# Alloy scattering in a two-dimensional subband from a six-site model

An electron confined to a pure layer between two alloy layers meets the site disorder through the tails of its subband function $\psi(z)$. For uncorrelated random sites the momentum relaxation rate is

$$\frac{1}{\tau}=\frac{m}{\hbar^{3}}\,\Omega\,x(1-x)\,U^{2}\int_{\rm alloy}|\psi(z)|^{4}\,dz .$$

A lattice of six sites gives the disorder-averaged coupling behind this rate in closed form. Its parameters can be chosen so that it gives the same rate as a finite square well.

## Premises and conventions

- Each alloy site holds a guest atom with probability $x$, independently of all other sites. A guest raises the site energy by $U$ relative to the host, and $\Omega$ is the volume per random site.
- The mean alloy energy $V_0=xU$ acts as the barrier and belongs to the unperturbed problem. The remainder $U(c_j-x)$, with $c_j=1$ for a guest and $c_j=0$ for a host atom, causes the scattering.
- The electron stays in the lowest subband, and its spin and valley are conserved. Its in-plane motion is parabolic with mass $m$.
- The function $\psi$ is real and normalised to $\int\psi^2dz=1$. The disorder is static and unscreened, and it enters the rate to second order.

## The six-site model

Take two columns, $s=1,2$, each with three layers, $l=-1,0,1$. Layer 0 is pure host. The layers $l=\pm1$ are alloy, so four of the six sites are random. Two columns provide two distinct lateral states, and three layers hold the well and both barriers.

Neighbouring layers in a column are coupled by $-t$. Any equal coupling between the columns gives the lateral states $(1,1)/\sqrt2$ and $(1,-1)/\sqrt2$. The vertical problem, with the mean alloy energy included, is

$$h=\begin{pmatrix}V_0&-t&0\\-t&0&-t\\0&-t&V_0\end{pmatrix}.$$

Its ground state has the form $(\sqrt p,\sqrt{1-2p},\sqrt p)$. In the even subspace $h$ is a two-level problem with coupling $-\sqrt2\,t$ and detuning $V_0$, so that

$$E_0=\frac{V_0-S}{2},\qquad S=\sqrt{V_0^2+8t^2},\qquad p=\frac14\left(1-\frac{V_0}{S}\right).$$

The total weight in the alloy is $P=2p$.

Let $n_1$ and $n_2$ be the numbers of guests in the two columns. The disorder couples the two lateral states, both with the vertical ground state, through

$$M=\frac{Up}{2}\,(n_1-n_2).$$

The mean energy $xU$ has dropped out because the two columns enter with opposite signs. The sixteen configurations fall into three classes:

| $\lvert n_1-n_2\rvert$ | Probability | $\lvert M\rvert$ |
|---|---|---|
| 0 | $x^4+4x^2(1-x)^2+(1-x)^4$ | $0$ |
| 1 | $4x(1-x)\,[x^2+(1-x)^2]$ | $Up/2$ |
| 2 | $2x^2(1-x)^2$ | $Up$ |

Weighting $M^2$ with these probabilities gives

$$\langle M^2\rangle=U^2p^2x(1-x)\left[x^2+(1-x)^2+2x(1-x)\right]=x(1-x)\,U^2p^2 ,$$

since the bracket equals $[x+(1-x)]^2=1$.

## From two columns to the plane

Let the plane have $N$ columns, each of area $a^2$, and let $p_l$ be the weight of the vertical state in layer $l$. Between two different lateral plane waves, separated by the wavevector $\mathbf q$, the coupling is

$$M_{\mathbf q}=\frac1N\sum_{s,l}e^{-i\mathbf q\cdot\mathbf r_s}\,p_l\,U(c_{sl}-x),$$

where $l$ runs over the alloy layers. The sites are independent and each $c_{sl}$ has variance $x(1-x)$. Cross terms therefore vanish on averaging, and the phases have unit modulus:

$$\langle|M_{\mathbf q}|^2\rangle=\frac{x(1-x)U^2}{N}\sum_l p_l^2 .$$

For $N=2$ and two alloy layers of weight $p$ this is the six-site result. The product $N\langle|M_{\mathbf q}|^2\rangle$ does not depend on $N$, so two columns already fix the value for the whole plane.

Let each layer have thickness $d$, with $\Omega=a^2d$. Spreading the weight evenly over the layer means $\psi^2=p_l/d$ there, and $\sum_lp_l^2=d\int_{\rm alloy}\psi^4dz$. With the area $A=Na^2$,

$$A\,\langle|M_{\mathbf q}|^2\rangle=\Omega\,x(1-x)\,U^2\int_{\rm alloy}\psi^4\,dz .$$

For a smooth envelope the same expression follows from $p_l=\psi(z_l)^2d$ in the limit $d\to0$ at fixed $\Omega$ and $U$.

Fermi's golden rule, with the weight $1-\cos\varphi$ for a deflection by the angle $\varphi$, reads

$$\frac1\tau=\frac{2\pi}{\hbar}\sum_{\mathbf k'}\langle|M_{\mathbf k'-\mathbf k}|^2\rangle(1-\cos\varphi)\,\delta(E_{\mathbf k'}-E_{\mathbf k}).$$

The averaged coupling is independent of $\varphi$, so the angular weight averages to 1. The density of final states for one spin and one valley is $Am/(2\pi\hbar^2)$. Hence

$$\frac1\tau=\frac{mA}{\hbar^3}\langle|M|^2\rangle=\frac{m}{\hbar^3}\,\Omega\,x(1-x)U^2\int_{\rm alloy}\psi^4\,dz ,$$

which is the general statement. Under the stated premises the rate does not depend on the electron's in-plane energy.

The fourth power records how the weight is distributed. In the six-site model $\sum_lp_l^2=2p^2=P^2/2$. If the same total weight $P$ sat in one alloy layer, the sum would be $P^2$ and the rate would double.

## A silicon well with alloy tails

Consider a model of a Si well of width $w$ = 8 nm between thick Si$_{1-x}$Ge$_x$ barriers with $x$ = 0.3. The following parameters are assumed: $U$ = 0.6 eV, $\Omega$ = 0.02 nm³, an in-plane mass $m$ of 0.2 electron masses and a vertical mass $m_z$ of 0.9 electron masses, the same in well and barriers. The resulting rates belong to this model. The barrier height is $V_0=xU$ = 180 meV.

Define $k_0=\sqrt{2m_zV_0}/\hbar$ and $\theta=kw/2$, with $z=0$ at the centre of the well. The ground state is

$$\psi=C\cos kz\quad(|z|<w/2),\qquad \psi=C\cos\theta\,e^{-\kappa(|z|-w/2)}\quad(|z|>w/2),$$

with $k^2+\kappa^2=k_0^2$. Continuity of the slope requires $k\tan\theta=\kappa$, or

$$\cos\theta=\frac{2\theta}{k_0w},\qquad 0<\theta<\frac\pi2 .$$

Normalisation gives

$$C^2\left(\frac w2+\frac{\sin\theta\cos\theta}{k}+\frac{\cos^2\theta}{\kappa}\right)=C^2\left(\frac w2+\frac1\kappa\right)=1 .$$

Integrating $\psi^2$ and $\psi^4$ over both tails then yields

$$P=\frac{C^2\cos^2\theta}{\kappa}=\frac{2\cos^2\theta}{\kappa w+2},\qquad
\int_{\rm alloy}\psi^4dz=\frac{C^4\cos^4\theta}{2\kappa}=\frac{\kappa P^2}{2}.$$

The numerical root is $\theta$ = 1.400. It gives a subband energy of 5.19 meV, a decay constant $\kappa$ = 2.03 nm⁻¹ and an alloy weight $P$ = 0.316 %.

## Matching the six sites to the well

In the six-site model the integral is $2p^2/d=P^2/(2d)$. It equals the integral of the well when both models have the same $P$ and when

$$d=\frac1\kappa,\qquad a^2=\Omega\kappa .$$

Solving $P=(1-V_0/S)/2$ for the coupling gives, for $P<1/2$,

$$t=\frac{V_0}{1-2P}\sqrt{\frac{P(1-P)}{2}} .$$

The present well requires $t$ = 7.19 meV and $d$ = 0.492 nm. These are effective parameters fixed by the matching. The classes of configurations then have these values:

| $\lvert n_1-n_2\rvert$ | Probability | $\lvert M\rvert$ (meV) |
|---|---|---|
| 0 | 0.425 | 0 |
| 1 | 0.487 | 0.474 |
| 2 | 0.0882 | 0.947 |

The root-mean-square coupling is 0.434 meV for the lateral area $A=2a^2$ = 0.0813 nm². Two separate routes now lead to the rate. One averages over the configurations of the six sites and uses $mA\langle M^2\rangle/\hbar^3$. The other integrates $\psi^4$ of the well numerically and uses the general formula.

| Quantity | Six sites | Well, numerical integral |
|---|---|---|
| $\int_{\rm alloy}\psi^4dz$ (nm⁻¹) | 1.013 × 10⁻⁵ | 1.013 × 10⁻⁵ |
| $1/\tau$ (s⁻¹) | 6.106 × 10⁷ | 6.106 × 10⁷ |

The corresponding relaxation time is 16.4 ns.

## Dependence on the well width

For $k_0w\gg1$ the root lies close to $\pi/2$. Write $\theta=\pi/2-\delta$ and replace $\sin\delta$ by $\delta$ in $\sin\delta=2\theta/(k_0w)$. This gives

$$k=\frac{\pi}{L},\qquad L=w+\frac{2}{k_0}.$$

With $\kappa$ replaced by $k_0$, the alloy weight becomes $P=2\pi^2/(k_0L)^3$, and therefore

$$\int_{\rm alloy}\psi^4dz\simeq\frac{2\pi^4}{k_0^5L^6}.$$

At fixed barrier height the rate thus falls as the sixth power of the effective width $L$. Four powers come from $\cos^4\theta$ and two from the normalisation. For the well above, this expression gives 1.00 × 10⁻⁵ nm⁻¹, which differs from the full integral by 0.93 %.

How narrow can the well become before the sixth-power law in $L$ fails? The figure shows the full integral of $\psi^4$ over the alloy and its approximation against the well width $w$, with the barrier height fixed at 180 meV and the vertical mass at 0.9 electron masses. The two curves nearly coincide for wide wells and separate clearly only when $w$ falls below about $2/k_0$ = 0.97 nm, where the approximation overestimates the integral.

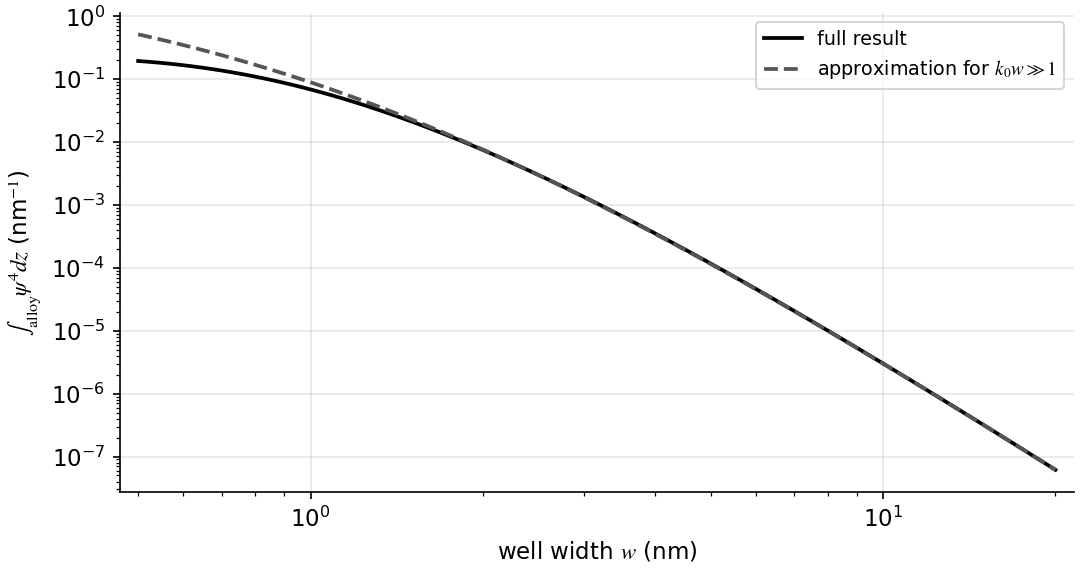

## A state wholly in the alloy

If alloy fills the half-space $z>0$ and the electron occupies the Fang–Howard state

$$\psi(z)=\sqrt{\frac{b^3}{2}}\;z\,e^{-bz/2},\qquad z>0,$$

the integral covers the entire state:

$$\int_0^\infty\psi^4dz=\frac{b^6}{4}\int_0^\infty z^4e^{-2bz}dz=\frac{b^6}{4}\,\frac{4!}{(2b)^5}=\frac{3b}{16}.$$

With an assumed $b$ = 1 nm⁻¹ and the same $m$, $\Omega$, $x$ and $U$, the integral is 0.188 nm⁻¹ and the relaxation time is 0.885 ps. The rate exceeds that of the well by the factor 1.85 × 10⁴. Since all prefactors are equal, this factor is the ratio of the two integrals of $\psi^4$.